Floating potential of an isolated plasma particle

A particle suspended in a plasma collects electrons and positive ions. If these carry the only currents to the particle, its charge is steady when the two arrival rates are equal. The surface potential at which this happens is the floating potential φ, measured relative to the plasma far away. It follows from the orbits that reach the particle and from the velocity distributions that supply those orbits.

Premises and conventions

1. The particle is a sphere of radius a. Its charge Q is distributed with spherical symmetry and is treated as a continuous quantity.
2. The particle is isolated, and the space charge around it is left out of the field. The potential at distance r ≥ a from its centre is therefore φa/r, with zero at infinity.
3. Far away, electrons (density ne, temperature Te, mass me) and singly charged positive ions (ni, Ti, mi) have isotropic Maxwellian distributions without drift.
4. Electrons and ions move without collisions, and φ is constant during one passage.
5. Every electron or ion that reaches the surface delivers its charge. There is no electron emission and no current from other species.

The elementary charge is e > 0, so an electron carries −e. Boltzmann's constant is k. The dimensionless potential is

y = −eφ/(kTe),

which is positive for a negatively charged particle.

Step 1: Which orbits reach the surface?

Consider an electron or ion of mass m that starts far away with speed v, kinetic energy E = mv²/2 and impact parameter b. Let Us be its potential energy at the surface. By premise 2 its potential energy at distance r is Us·a/r.

The angular momentum mvb is conserved, so the kinetic energy of the sideways motion at distance r is (mvb)²/(2mr²) = Eb²/r². Conservation of energy leaves for the radial motion

E − Us·a/r − Eb²/r².

The orbit continues inward as long as this is positive, which means

b² < g(r), with g(r) = r² − r·a·Us/E.

To reach the surface, the orbit must satisfy this condition at every r > a. The derivative is g′(r) = 2r − a·Us/E. There are three cases:

• Attraction, Us ≤ 0: g′ is positive, so g is smallest at r = a.
• Repulsion with E ≥ Us > 0: here Us/E ≤ 1, so g′ ≥ 2a − a = a > 0, and g is again smallest at r = a.
• Repulsion with E < Us: the energy does not suffice to reach the surface, whatever the value of b.

In the first two cases the condition at the surface decides, and the largest impact parameter satisfies b² = g(a). The collection cross-section is πb², hence

σ = πa²(1 − Us/E) for E ≥ Us, and σ = 0 for E < Us.

This is orbital-motion-limited collection: the limit is set by the orbit that just grazes the surface.

Step 2: Average over the Maxwellian distribution

Particles of one speed and one direction form a beam. A beam of density δn delivers σv·δn particles per unit time. Since σ does not depend on direction, summing over all directions and speeds gives the arrival rate

Γ = n ∫ σ v F(v) dv,

with the Maxwellian speed distribution

F(v) = 4πv² (m/(2πkT))^(3/2) exp(−mv²/(2kT)).

Introduce x = E/(kT), so that v = √(2kTx/m). Then F(v) dv = (2/√π) √x exp(−x) dx. Multiplication by v gives

v F(v) dv = c̄ x exp(−x) dx, with c̄ = √(8kT/(πm)).

Because ∫₀^∞ x exp(−x) dx = 1, c̄ is the mean speed. With u = Us/(kT), the cross-section is πa²(1 − u/x), and the rate becomes

Γ = πa² n c̄ ∫ (x − u) exp(−x) dx.

The lower limit is 0 for attraction and u for repulsion.

For attraction, u ≤ 0, the integral from 0 to ∞ is 1 − u. For repulsion, u > 0, the substitution x = u + s turns it into exp(−u) ∫₀^∞ s exp(−s) ds = exp(−u). Thus

Γ = πa² n c̄ (1 − u) for attraction,
Γ = πa² n c̄ exp(−u) for repulsion.

Step 3: Insert electrons and ions

Take a negative particle, φ < 0. Electrons are repelled. Their surface energy is −eφ = y·kTe, so u = y and

Γe = πa² ne c̄e exp(−y).

Positive ions are attracted. Their surface energy is eφ = −y·kTe. Division by kTi gives u = −yTe/Ti, so

Γi = πa² ni c̄i (1 + yTe/Ti).

Step 4: Balance the currents

The charge changes at the rate dQ/dt = e(Γi − Γe). In the steady state Γi = Γe. The common factor πa² cancels, and the ratio of mean speeds is

c̄i/c̄e = √(Ti me/(Te mi)).

The floating condition is therefore

exp(−y) = (ni/ne) √(Ti me/(Te mi)) (1 + yTe/Ti).

The radius has dropped out: under these premises, spheres of different sizes float at the same potential.

Step 5: One solution, and a stable one

Write τ = Te/Ti and A = (ni/ne)√(Ti me/(Te mi)). The condition becomes

exp(−y) = A(1 + τy).

Let A < 1. At y = 0 the left side, 1, exceeds the right side, A. As y grows, the left side falls towards zero while the right side rises without bound. They cross once, at a positive y.

A positive particle cannot satisfy the balance. For φ > 0 the roles of attraction and repulsion are exchanged, and Step 2 gives

Γi/Γe = A exp(−τ|y|)/(1 + |y|) < A < 1.

Electrons then arrive faster than ions and drive the charge downward.

The negative solution is stable. If y is above it, ions arrive faster, Q rises and y decreases. If y is below it, electrons arrive faster, Q falls and y increases.

The solution can be written explicitly. Since 1 + τy = τ(y + 1/τ), multiplying the condition by exp(y + 1/τ) and dividing by Aτ gives

(y + 1/τ) exp(y + 1/τ) = exp(1/τ)/(Aτ).

The Lambert function W is defined by W(z) exp(W(z)) = z. For positive z it has one real value, so

y = W(exp(1/τ)/(Aτ)) − 1/τ.

Step 6: From potential to charge

By Gauss's law, the field outside a spherically symmetric charge is Q/(4πε₀r²), where ε₀ is the vacuum permittivity. Integrating it from a to infinity gives φ = Q/(4πε₀a). The number of excess electrons is therefore

N = −Q/e = 4πε₀a·y·kTe/e².

The permittivity of the particle material does not enter, because the outside field depends on the total charge alone. Unlike the potential, the charge grows in proportion to the radius.

Numerical illustration: a silica particle in an oxygen plasma

Take a silica sphere of diameter 1000 nm, that is, 1 µm, in a model oxygen plasma. The plasma is assumed to contain electrons and O₂⁺ ions at equal densities, so ni/ne = 1, with no negative ions. The ion mass is 32 amu. The assumed temperatures, expressed as energies, are kTe = 3 eV and kTi = 0.05 eV.

The two parameters of the balance are

τ = 60.0,
A = 5.35 × 10⁻⁴.

Since A < 1, there is one floating potential. The explicit solution gives

y = 2.512.

Inserting this value into the two sides of the balance gives exp(−y) = 0.0811 and A(1 + τy) = 0.0811.

The floating potential and the number of excess electrons are

φ = −y·kTe/e = −7.54 V,
N = 2620.

These are results for the model plasma with the assumed temperatures and densities.

The dimensionless potential y is varied for O₂⁺ ions at fixed kTe = 3 eV, kTi = 0.05 eV and ni/ne = 1, and the curves show the arrival rates of electrons and ions, both divided by πa² ne c̄e. They cross once, at y = 2.51. Below the crossing electrons arrive faster and above it ions do, so the charge is driven back to the floating value from either side.

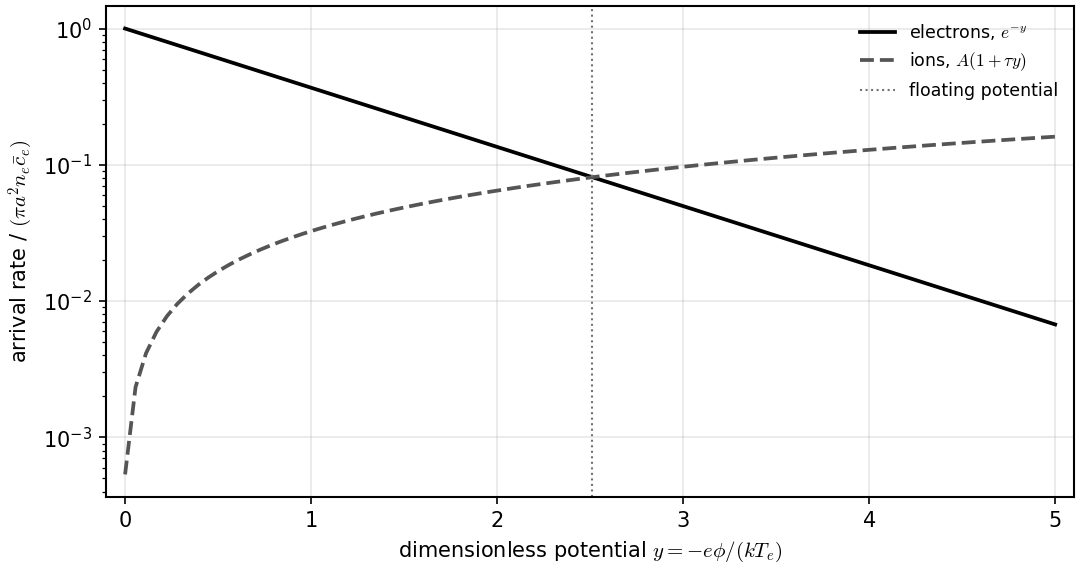

